# Janak's theorem and the error of the Slater transition state

A defect charge transition level is a difference of two total energies. It can also be obtained from one orbital energy followed as the orbital fills. This tutorial derives that link, the errors of two common shortcuts and a three-point rule that removes their leading error. It then applies them to a model of the arsenic antisite in GaAs, an As atom on a Ga site.

## 1. Premises and conventions

- The nuclei stay fixed at one geometry, so every level here is **vertical**.
- The defect is isolated, and all charge states share one zero of potential.
- Charge $q$ is in units of the elementary charge, and $E_q$ is the total energy in charge state $q$.
- The occupation $f$ of the defect spin orbital runs from 0 (charge $+1$) to 1 (neutral). All other occupations are held fixed.
- Orbital energies are written $\varepsilon$. A prime on $\varepsilon$ means a derivative with respect to $f$.

The two charge states contain the same atoms, so their formation energies have the form $E_q+qE_F+C$ with the same constant $C$. Here $E_F$ is the Fermi level on the common energy scale. The two formation energies are equal when $E_{+}+E_F=E_0$. The vertical $(+/0)$ level is therefore

$$L=E_0-E_{+}=E(f=1)-E(f=0).$$

## 2. Janak's theorem

Let the total energy be

$$E=\sum_i f_i\langle\psi_i|\hat t|\psi_i\rangle+F[n],\qquad n(\mathbf r)=\sum_i f_i|\psi_i(\mathbf r)|^2 .$$

Here $\hat t$ is the kinetic-energy operator. The functional $F$ collects the external, Hartree and exchange-correlation energies and the constant repulsion of the nuclei. We assume that $F$ has a functional derivative $v=\delta F/\delta n$ along the whole path. We also assume that the normalised orbitals vary differentiably with the occupations and solve, at each set of occupations,

$$\hat h\psi_i=\varepsilon_i\psi_i,\qquad \hat h=\hat t+v .$$

Now change one occupation $f_j$. The energy responds in two ways: directly through $f_j$, and indirectly through all the orbitals. The chain rule gives

$$\frac{dE}{df_j}=\langle\psi_j|\hat t+v|\psi_j\rangle+\sum_i f_i\left(\left\langle\frac{\partial\psi_i}{\partial f_j}\middle|\hat h\middle|\psi_i\right\rangle+\left\langle\psi_i\middle|\hat h\middle|\frac{\partial\psi_i}{\partial f_j}\right\rangle\right).$$

The first term is $\varepsilon_j$. In the sum, $\hat h$ acts on $\psi_i$ and gives the real number $\varepsilon_i$, so the sum becomes

$$\sum_i f_i\varepsilon_i\frac{\partial}{\partial f_j}\langle\psi_i|\psi_i\rangle=0,$$

because each norm stays equal to 1. Hence

$$\boxed{\frac{dE}{df_j}=\varepsilon_j}$$

The orbitals do relax, but their relaxation does not contribute to the first derivative. It enters through the dependence of $\varepsilon_j$ on $f_j$.

For the defect orbital, with $\varepsilon(f)$ continuous on $[0,1]$, integration gives

$$L=\int_0^1\varepsilon(f)\,df .$$

## 3. Midpoint and endpoint errors

Set $u=f-\tfrac12$ and assume that the Taylor series

$$\varepsilon=\sum_{k\ge0}a_ku^k,\qquad a_k=\frac{\varepsilon^{(k)}(1/2)}{k!}$$

has a radius of convergence larger than $\tfrac12$. It can then be integrated term by term over $-\tfrac12\le u\le\tfrac12$. Odd powers integrate to zero, and an even power gives

$$\int_{-1/2}^{1/2}u^k\,du=\frac{1}{2^k(k+1)} .$$

**The level.** The terms up to fourth order are

$$L=a_0+\frac{a_2}{12}+\frac{a_4}{80}+\dots$$

**The Slater transition state.** This shortcut takes the orbital energy at half occupation, $M=\varepsilon(1/2)=a_0$. Since $a_2=\varepsilon''(1/2)/2$,

$$L=M+\frac{\varepsilon''(1/2)}{24}+\dots$$

**The endpoint average.** This shortcut takes $A=[\varepsilon(0)+\varepsilon(1)]/2$. Odd powers cancel again, and

$$A=a_0+\frac{a_2}{4}+\frac{a_4}{16}+\dots$$

Subtracting the level gives

$$A-L=\frac{a_2}{6}+\frac{a_4}{20}+\dots=\frac{\varepsilon''(1/2)}{12}+\dots$$

To leading order, the two errors have opposite signs and the endpoint error is twice as large:

$$M-L\simeq-\frac{\varepsilon''}{24},\qquad A-L\simeq+\frac{\varepsilon''}{12}.$$

A linear $\varepsilon(f)$, however steep, produces no error in either shortcut. The error comes from curvature of the orbital energy, which by Janak's theorem is the third derivative of the total energy.

## 4. Cancelling the leading error

Combine the two estimates as $S=wM+(1-w)A$. The $\varepsilon''$ error vanishes when

$$-\frac{w}{24}+\frac{1-w}{12}=0\quad\Rightarrow\quad w=\frac23 .$$

Inserting $M$ and $A$ gives Simpson's rule:

$$\boxed{S=\frac16\,\varepsilon(0)+\frac46\,\varepsilon(1/2)+\frac16\,\varepsilon(1)}$$

Its first remaining error follows from the fourth-order terms:

$$S-L=a_4\left(\frac13\cdot\frac1{16}-\frac1{80}\right)+\dots=\frac{a_4}{120}+\dots$$

For a cubic $\varepsilon(f)$ all coefficients from $a_4$ onward are zero, so $S=L$.

The same three orbital energies also measure the error of each shortcut. For cubic $\varepsilon(f)$, $S=L$ gives

$$L-M=\frac{A-M}{3},\qquad A-L=\frac{2(A-M)}{3}.$$

The working procedure has three steps:

1. Converge the orbitals at $f=0$, $\tfrac12$ and $1$, with the same nuclear positions.
2. Put the three orbital energies on the same potential scale.
3. Form $S$, and use $(A-M)/3$ as the correction to the Slater value.

## 5. A solvable model of the arsenic antisite

Arsenic has two more valence electrons than gallium. We model the antisite as a point core of charge $Z=2$ binding $N$ electrons, so that $q=2-N$. The $(+/0)$ transition takes $N=1+f$ from 1 to 2.

The model functional contains kinetic energy, core attraction and Hartree repulsion, with no exchange-correlation term. It depends on the total density, and both spin orbitals share the trial form

$$\phi_s(r)=\sqrt{\frac{s^3}{\pi a^3}}\;e^{-sr/a},$$

where the dimensionless $s$ sets how compact the orbital is. The electrons have a model mass $m$, and two elementary charges at distance $r$ have the screened interaction energy $\kappa/r$. Define

$$a=\frac{\hbar^2}{m\kappa},\qquad W=\frac{\hbar^2}{2ma^2},\qquad\text{so that}\qquad \frac{\kappa}{a}=2W .$$

### The three energy terms

With $x=sr/a$, the radial probability density is $4x^2e^{-2x}$. The kinetic energy per electron is

$$\frac{\hbar^2}{2m}\int|\nabla\phi_s|^2d^3r=Ws^2\int_0^\infty4x^2e^{-2x}dx=Ws^2 .$$

The core attraction per electron is

$$-\frac{Z\kappa s}{a}\int_0^\infty4xe^{-2x}dx=-2ZWs .$$

For the repulsion, add the potential of the charge inside radius $x$ to that of the shells outside. In units of $\kappa s/a$ this is

$$\frac1x\int_0^x4t^2e^{-2t}dt+\int_x^\infty4te^{-2t}dt=\frac1x-e^{-2x}\left(1+\frac1x\right).$$

Averaging over the density gives the interaction energy of two such unit charge clouds:

$$J=2Ws\int_0^\infty4x^2e^{-2x}\left[\frac1x-e^{-2x}\left(1+\frac1x\right)\right]dx=2Ws\cdot\frac58 .$$

With $\beta=5/16$ this is $J=4\beta Ws$. The Hartree energy is $N^2J/2$, and the total is

$$E(N,s)=W\left(Ns^2-2ZNs+2\beta N^2s\right).$$

### Orbital energy

Setting $\partial E/\partial s=0$ gives

$$s=Z-\beta N .$$

This is a minimum because the coefficient of $s^2$ is positive. Inserting it gives $E(N)=-WN(Z-\beta N)^2$.

In this restricted family, $\varepsilon$ denotes the expectation value $\langle\phi_s|\hat h|\phi_s\rangle$. Its Hartree part is $NJ$, so

$$\varepsilon=W\left(s^2-2Zs+4\beta Ns\right)=\left.\frac{\partial E}{\partial N}\right|_s .$$

Because $\partial E/\partial s=0$, this partial derivative equals the total derivative $dE/dN$. Since $dN/df=1$, Janak's relation holds within the family. Substituting the optimal $s$ yields

$$\varepsilon(f)=-W(Z-\beta N)(Z-3\beta N),\qquad N=1+f,$$

$$\varepsilon''=-6\beta^2W .$$

If $s$ were frozen, $\varepsilon$ would be linear in $N$ and its curvature would vanish. In this model the curvature therefore comes from the orbital changing size as it fills.

The orbital energy is quadratic in $f$, so the expansion ends at $a_2$:

$$M-L=\frac{\beta^2W}{4},\qquad A-L=-\frac{\beta^2W}{2},\qquad S=L .$$

## 6. Numerical illustration

Take an assumed energy scale $W=$ 0.75 eV and place the model's zero of energy at the conduction-band edge $E_c$, also an assumption. To count energies from the valence-band edge $E_v$, use the compiled GaAs gap of 1.42 eV (300 K, Wing 2021). The levels below belong to this model.

| Occupation $f$ | $\varepsilon-E_c$ (eV) | $\varepsilon-E_v$ (eV) |
|---|---:|---:|
| 0 | -1.345 | 0.075 |
| 1/2 | -0.682 | 0.738 |
| 1 | -0.129 | 1.291 |

The curvature is $\varepsilon''=$ -0.439 eV. The three estimates of the $(+/0)$ level are:

| Estimate | Level above $E_v$ (eV) | Error (meV) |
|---|---:|---:|
| Slater midpoint $M$ | 0.738 | 18.3 |
| Endpoint average $A$ | 0.683 | -36.6 |
| Simpson $S=L$ | 0.720 | 0 |

The curvature is negative, so the Slater value lies above the level and the endpoint average lies below it.

With its linear part removed, the orbital energy arches above the level at half occupation and drops twice as far below it at both ends. The curve shows $\varepsilon(f)-L-\varepsilon'(1/2)\,(f-\tfrac12)$ for $W=$ 0.75 eV, and the horizontal lines mark $M$, $L$ and $A$ relative to $L$. The subtracted term averages to zero over the filling, so it changes none of the three estimates.

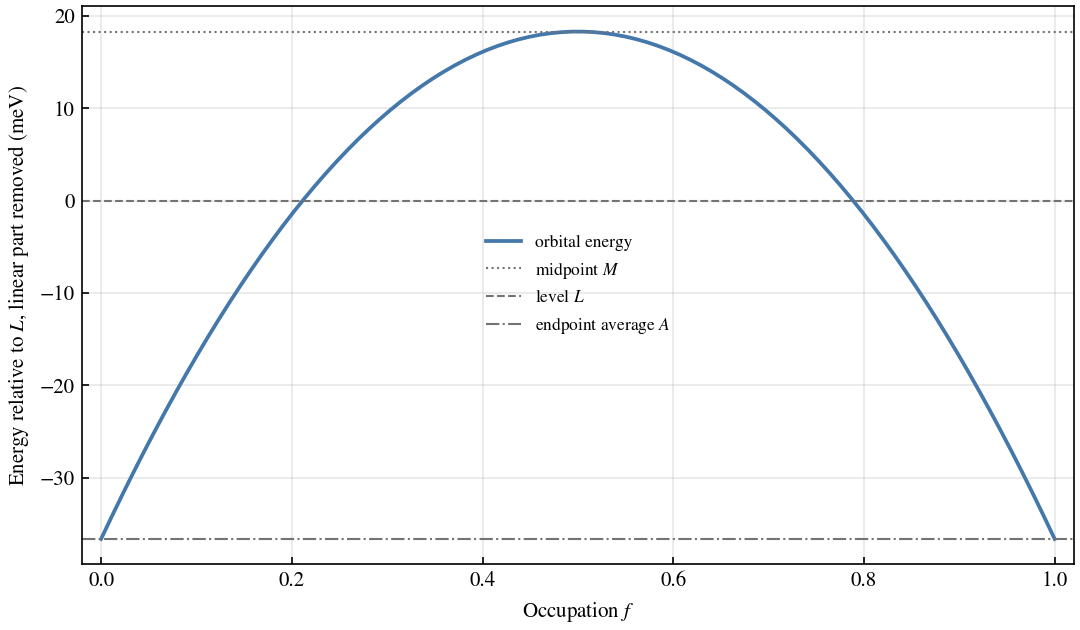

These shifts can be translated into the Boltzmann factor $\exp[-(E_c-L)/k_BT]$ for exciting an electron to the conduction-band edge at fixed nuclei. At 300 K, replacing $L$ by $M$ multiplies this factor by 2.03, while replacing $L$ by $A$ multiplies it by 0.243. Simpson's rule gives the model's vertical $(+/0)$ level, 0.720 eV above the valence-band edge.